\section*{Question}

\textbf{Does a screw dislocation along the $c$ axis of Bi$_2$Se$_3$ carry a protected helical mode?}

I take Bi$_2$Se$_3$ to be a time-reversal-invariant insulator on a rhombohedral lattice, with indices $(\nu_0;\nu_1\nu_2\nu_3)=(1;000)$. I want to use the rule that a dislocation with Burgers vector $\mathbf b$ binds an odd number of helical pairs if and only if $\mathbf b\cdot\mathbf M=\pi \pmod{2\pi}$, where $\mathbf M$ is half the sum of the reciprocal basis vectors weighted by the weak indices. The indices $(1;000)$ give $\mathbf M=0$. Yet when I recompute them from the band parities of a four-band model, working in the hexagonal cell, I find $\mathbf b\cdot\mathbf M=\pi$ for $\mathbf b=c\,\hat{\mathbf z}$. Which result is right, where does the other fail, and by how much?

\section*{Answer}

The value $\pi$ is wrong. It comes from attaching labels defined for the primitive rhombohedral basis to the vectors of the hexagonal cell. With indices $(1;000)$, no dislocation whose Burgers vector is a lattice vector binds a protected mode.

\subsection*{Lattice and model}

Take the primitive vectors
\begin{equation}
\mathbf t_1=\Big(\frac a2,\frac{a}{2\sqrt3},\frac c3\Big),\quad
\mathbf t_2=\Big(-\frac a2,\frac{a}{2\sqrt3},\frac c3\Big),\quad
\mathbf t_3=\Big(0,-\frac{a}{\sqrt3},\frac c3\Big),
\end{equation}
with the compiled values $a=4.143$~\AA{} and $c=28.636$~\AA{} (Luo 2012). The hexagonal cell has three times the primitive volume and is spanned by
\begin{equation}
\mathbf a_1=\mathbf t_1-\mathbf t_2,\quad
\mathbf a_2=\mathbf t_2-\mathbf t_3,\quad
\mathbf a_3=\mathbf t_1+\mathbf t_2+\mathbf t_3=c\,\hat{\mathbf z}.
\label{eq:hex}
\end{equation}
Define two reciprocal bases by $\mathbf G_i\cdot\mathbf t_j=2\pi\delta_{ij}$ and $\mathbf g_i\cdot\mathbf a_j=2\pi\delta_{ij}$. Then
\begin{equation}
\mathbf g_1=\frac{2\mathbf G_1-\mathbf G_2-\mathbf G_3}{3},\quad
\mathbf g_2=\frac{\mathbf G_1+\mathbf G_2-2\mathbf G_3}{3},\quad
\mathbf g_3=\frac{\mathbf G_1+\mathbf G_2+\mathbf G_3}{3}.
\label{eq:g}
\end{equation}

Put two orbitals (Pauli matrices $\tau$) with spin (Pauli matrices $\sigma_1,\sigma_2,\sigma_3$) on each lattice point. With $x_j=\mathbf k\cdot\mathbf t_j$, the model is
\begin{equation}
H(\mathbf k)=m(\mathbf k)\,\tau_z+\lambda\,\tau_x\sum_{j}\sigma_j\sin x_j,
\end{equation}
\begin{equation}
m(\mathbf k)=-m_0+2u\sum_j(1-\cos x_j)+2w\sum_{i<j}\big[1-\cos(x_i-x_j)\big].
\label{eq:m}
\end{equation}
Its levels are $\pm E$, each twofold, with $E^2=m^2+\lambda^2\sum_j\sin^2x_j$, and the lower two are filled. Time reversal is $T=i\sigma_2K$, with $K$ complex conjugation, and inversion is $P=-\tau_z$.

I set the splitting $2m_0$ at $\mathbf k=0$ equal to the compiled band gap of 0.3~eV (Park 2016), and assume $u=30$~meV, $w=100$~meV and $\lambda=400$~meV. Energies computed from these parameters belong to the model. The parameters satisfy
\begin{equation}
3u<m_0<12u,\qquad m_0<8w.
\label{eq:window}
\end{equation}

For a gapped crystal with inversion and time-reversal symmetry, the Fu--Kane parity criterion gives
\begin{equation}
(-1)^{\nu_0}=\prod_n\delta_n,\qquad(-1)^{\nu_i}=\prod_n\delta_n^{\,n_i}.
\label{eq:FK}
\end{equation}
Here $n=(n_1n_2n_3)$, with $n_i=0$ or $1$, labels the eight time-reversal-invariant momenta, and $\delta_n$ is the parity of the filled Kramers pair there. At such a momentum the sines vanish and $H=m\tau_z$, so $\delta_n=\operatorname{sgn}m$.

\subsection*{The wrong attempt}

\textbf{This calculation is wrong, and so is its conclusion.}

\emph{Step 1.} Work in the hexagonal cell, and write the invariant momenta and the vector $\mathbf M$ as
\begin{equation}
\mathbf q_n=\tfrac12\sum_i n_i\,\mathbf g_i,\qquad
\mathbf M_{\rm wrong}=\tfrac12\sum_i\nu_i\,\mathbf g_i\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}

\emph{Step 2.} Evaluate $\delta_n=\operatorname{sgn}m(\mathbf q_n)$. By \eqref{eq:g}, the phases at $\mathbf q_n$ are
\begin{equation}
(x_1,x_2,x_3)=\frac\pi3\,\big(2n_1+n_2+n_3,\;-n_1+n_2+n_3,\;-n_1-2n_2+n_3\big).
\label{eq:xq}
\end{equation}
Thus $x_1-x_2=\pi n_1$ and $x_2-x_3=\pi n_2$. At the six points with $(n_1,n_2)\neq(0,0)$, two of the three differences in \eqref{eq:m} are odd multiples of $\pi$, so $m\ge -m_0+8w>0$. At the other two,
\begin{equation}
m(0)=-m_0<0,\qquad m(\mathbf g_3/2)=-m_0+3u<0.
\end{equation}

\emph{Step 3.} The negative signs sit at $n=(000)$ and $(001)$, so \eqref{eq:FK} gives the indices $(0;001)$. Hence
\begin{equation}
\mathbf M_{\rm wrong}=\frac{\mathbf g_3}{2}=\frac\pi c\,\hat{\mathbf z},\qquad
\mathbf a_3\cdot\mathbf M_{\rm wrong}=\pi\qquad\text{(wrong)},
\end{equation}
and the screw dislocation along $c$ appears to bind a protected helical pair.

\subsection*{The symptom}

Apply the same $\mathbf M_{\rm wrong}$ to a dislocation with the primitive Burgers vector $\mathbf t_1$:
\begin{equation}
\mathbf t_1\cdot\mathbf M_{\rm wrong}=\frac\pi3.
\end{equation}
The product is meant to encode whether a number is even or odd, so it must be $0$ or $\pi$ modulo $2\pi$ for every lattice vector. Equivalently, $2\mathbf M$ must be a reciprocal lattice vector of the crystal. By \eqref{eq:g}, $2\mathbf M_{\rm wrong}=\mathbf g_3$ is a third of $\mathbf G_1+\mathbf G_2+\mathbf G_3$ and fails this test.

Two further signs confirm the failure. The attempt returns $\nu_0=0$, against the premise $\nu_0=1$. Its indices also jump when $u$ passes $m_0/3$, where $m(\mathbf g_3/2)$ changes sign, although the splitting at that point is then $3\lambda$ and no gap closes there.

\subsection*{The faulty line}

The fault is \eqref{eq:bad}. A momentum is invariant under time reversal when $2\mathbf k$ belongs to the lattice spanned by the $\mathbf G_i$, that is, when each $x_j$ is a multiple of $\pi$. By \eqref{eq:xq}, this holds for $n=(000)$, $(110)$ and $(101)$ and fails for the other five points.

At $\mathbf g_3/2$ all three phases equal $\pi/3$, and $H$ does not commute with $P$. The mean parity of the filled pair is
\begin{equation}
\langle P\rangle=\frac mE=\frac{3u-m_0}{\sqrt{(3u-m_0)^2+9\lambda^2/4}}=-0.0995,
\end{equation}
which Step 2 treated as an eigenvalue $-1$.

A consistent calculation in the tripled cell has twelve bands. Its zone point $\mathbf g_3/2$ collects the three primitive momenta $\mathbf g_3/2$, $-\mathbf g_3/2$ and $3\mathbf g_3/2$. Inversion exchanges the first two, so they supply one even and one odd Kramers pair whatever the sign of $m$. The third is invariant and carries the information about band inversion. The attempt left it out.

\subsection*{The mended derivation}

Assume independent electrons, a Fermi level in the bulk gap, and time-reversal symmetry with $T^2=-1$ everywhere, the core included. Let the dislocation be isolated, with a Burgers vector that is a lattice vector:
\begin{equation}
\mathbf b=\sum_i p_i\,\mathbf t_i,\qquad p_i\in\mathbb Z.
\end{equation}
A helical pair consists of two counterpropagating core modes related by $T$. Let $N(\mathbf b)$ be the number of pairs modulo 2.

\emph{1. What is counted.} For a straight line, each crossing of the Fermi level by a core band in one half of the one-dimensional zone has a time-reversed partner in the other half. So $N$ is the parity of the number of crossings in half the zone. A symmetric change of the core alters that number by an even amount, either when a band extremum passes the Fermi level or when a Kramers doublet at an end of the interval does. We may therefore choose the simplest core.

\emph{2. A screw dislocation with $\mathbf b=\mathbf t_i$.} Cut the crystal along a half-plane whose edge is parallel to $\mathbf b$, shift one face by $\mathbf b$, and rejoin. The phase $\theta=\mathbf k\cdot\mathbf b$ is conserved, and each hop across the cut acquires a factor $e^{\pm i\theta}$. At fixed $\theta$ we have a two-dimensional insulator threaded by a flux of Aharonov--Bohm phase $\phi=\theta$.

Now treat $\theta$ and $\phi$ as independent. Half the zone of the dislocation is the diagonal from $(\theta,\phi)=(0,0)$ to $(\pi,\pi)$. The bulk gap is open over the whole square, and each crossing changes the number of filled core levels by one. The parity of the number of crossings is therefore the same on any path with these end points. Choose
\begin{equation}
(0,0)\longrightarrow(\pi,0)\longrightarrow(\pi,\pi).
\end{equation}
On the first leg the crystal is perfect and nothing crosses. The second leg threads half a flux quantum through the time-reversal-invariant plane $\mathbf k\cdot\mathbf t_i=\pi$. By the Fu--Kane $\mathbb Z_2$ pump theorem, this carries an odd number of core levels through the Fermi level if and only if the plane has an odd two-dimensional index. That index is by definition $\nu_i$, so
\begin{equation}
N(\mathbf t_i)=\nu_i.
\end{equation}
The strong index does not enter, because the plane $\theta=0$ is visited at zero flux.

\emph{3. Other directions and Burgers vectors.} Consider a junction of dislocation lines carrying $\ell$ pairs in total. Its elastic scattering matrix $S$ is unitary, since the bulk is gapped. In a basis of time-reversed partners, $T^2=-1$ makes it antisymmetric. Then $\det S=(-1)^\ell\det S\neq0$, so $\ell$ is even.

Applied to a bend, this shows that $N$ is independent of the line direction. Applied to a node where $\mathbf b$ splits into $\mathbf b'+\mathbf b''$, it shows that $N$ is additive. Hence $N(\mathbf b)=\sum_ip_i\nu_i \bmod 2$. With the primitive reciprocal vectors,
\begin{equation}
\mathbf M=\tfrac12\sum_i\nu_i\,\mathbf G_i,\qquad
\mathbf b\cdot\mathbf M=\pi\sum_ip_i\nu_i,
\label{eq:M}
\end{equation}
and therefore
\begin{equation}
N(\mathbf b)=1\iff\mathbf b\cdot\mathbf M=\pi\pmod{2\pi}.
\label{eq:rule}
\end{equation}

\emph{4. The indices of the model.} The invariant momenta are $\frac12\sum_in_i\mathbf G_i$, where $x_j=\pi n_j$. With $s=n_1+n_2+n_3$, equation \eqref{eq:m} becomes
\begin{equation}
m=-m_0+4us+4ws(3-s).
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
Point & $s$ & Number of points & $m$ (meV) & $\delta_n$\\
\hline
$\Gamma$ & 0 & 1 & $-150$ & $-1$\\
$L$ & 1 & 3 & $770$ & $+1$\\
$F$ & 2 & 3 & $890$ & $+1$\\
$Z$ & 3 & 1 & $210$ & $+1$
\end{tabular}
\end{center}

A zero of $E$ would require all three sines and $m$ to vanish together, so the model is gapped. The single negative sign at $\Gamma$ gives $(1;000)$ by \eqref{eq:FK}. Thus $\mathbf M=0$, and $N(\mathbf b)=0$ for every lattice vector. A core may still hold an even number of pairs, but the argument of step 3 then allows total reflection, so they are unprotected.

\emph{5. Converting to the hexagonal basis.} Taking the scalar product of \eqref{eq:M} with the vectors \eqref{eq:hex} gives
\begin{equation}
\mathbf M=\tfrac12\big[(\nu_1-\nu_2)\,\mathbf g_1+(\nu_2-\nu_3)\,\mathbf g_2+(\nu_1+\nu_2+\nu_3)\,\mathbf g_3\big].
\end{equation}
The coefficients change with the basis. For example, weak indices $(111)$ give $\mathbf M=3\mathbf g_3/2$. For $(000)$ the vector vanishes in both bases, so the false mode arose where the parities were sampled.

The premise of integer $p_i$ is also needed. The partial vector $\mathbf b=\mathbf a_3/3$ has $p_i=1/3$. Replacing $\mathbf M$ by the equivalent $\mathbf M+\mathbf G_1$ then changes $\mathbf b\cdot\mathbf M$ by $2\pi/3$, so the product is undefined modulo $2\pi$. The cut of step 2 leaves a stacking fault in this case, and \eqref{eq:rule} makes no prediction.

\subsection*{The size of the error}

Along the $c$ axis, the attempt sampled $k_z=\pi/c=0.110$~\AA$^{-1}$. The invariant point $Z$ lies three times as far out, at $3\pi/c=0.329$~\AA$^{-1}$. In the model this replaces $m=210$~meV by $m=-60$~meV, a shift of $9u=270$~meV that reverses the sign. The result is a vector $\mathbf M_{\rm wrong}$ of length $\pi/c$ in place of zero:

\begin{center}
\begin{tabular}{ccccc}
$\mathbf b$ & $|\mathbf b|$ (\AA) & $\mathbf b\cdot\mathbf M_{\rm wrong}$ & $\mathbf b\cdot\mathbf M$ & Verdict of the attempt\\
\hline
$\mathbf a_1$ & 4.143 & $0$ & $0$ & even (right)\\
$\mathbf t_1$ & 9.84 & $\pi/3$ & $0$ & meaningless\\
$\mathbf a_3$ & 28.636 & $\pi$ & $0$ & odd (wrong)
\end{tabular}
\end{center}

By \eqref{eq:window}, the false mode appears throughout $m_0/12<u<m_0/3$, that is, for $u$ between 12.5 and 50~meV. For larger $u$ the two sampled signs agree, and the faulty line returns $(1;000)$ by accident.

Where along the $c$ axis does $m$ change sign? The plot shows $m=-m_0+6u[1-\cos(k_zc/3)]$ on the line $k_x=k_y=0$, with $m_0=150$~meV, for the assumed $u=30$~meV and for the two limits $u=m_0/12$ and $u=m_0/3$. For any $u$ between these limits the zero of $m$ lies beyond the sampled point $\pi/c$ but before $Z$, so the attempt finds the same sign as at $\Gamma$ and misses the reversal.

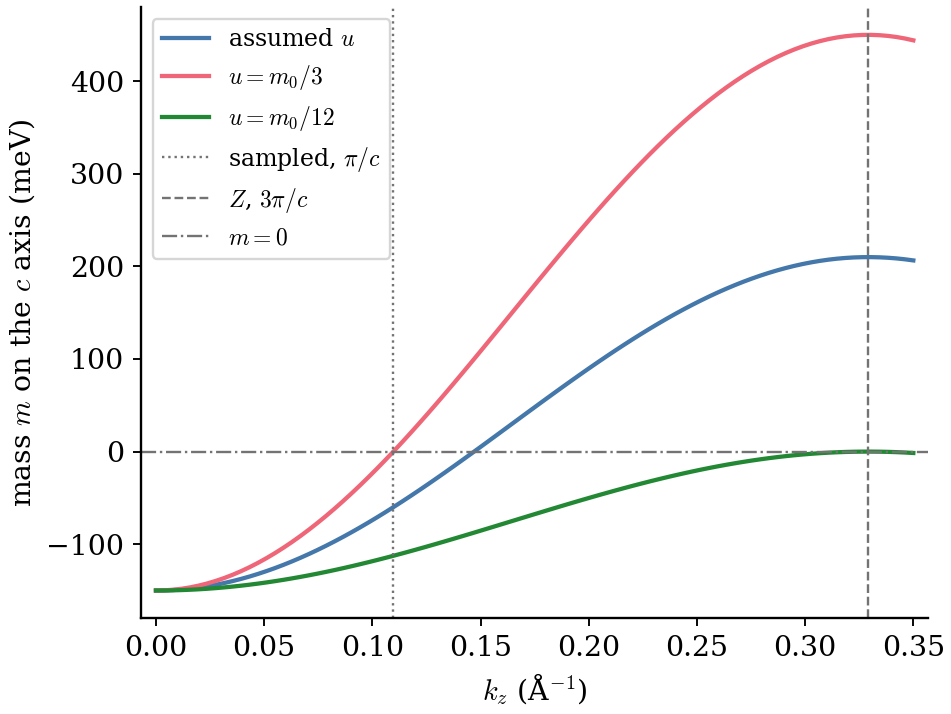

For the screw dislocation along $c$, the error amounts to one protected channel. An odd number of pairs has an antisymmetric reflection matrix of odd dimension, whose determinant vanishes, so one channel is fully transmitted. For coherent elastic transport at zero temperature, the Landauer formula would then give a two-terminal conductance of at least $e^2/h$ for a line of any length. For Bi$_2$Se$_3$ with indices $(1;000)$, the conductance that time reversal guarantees is zero.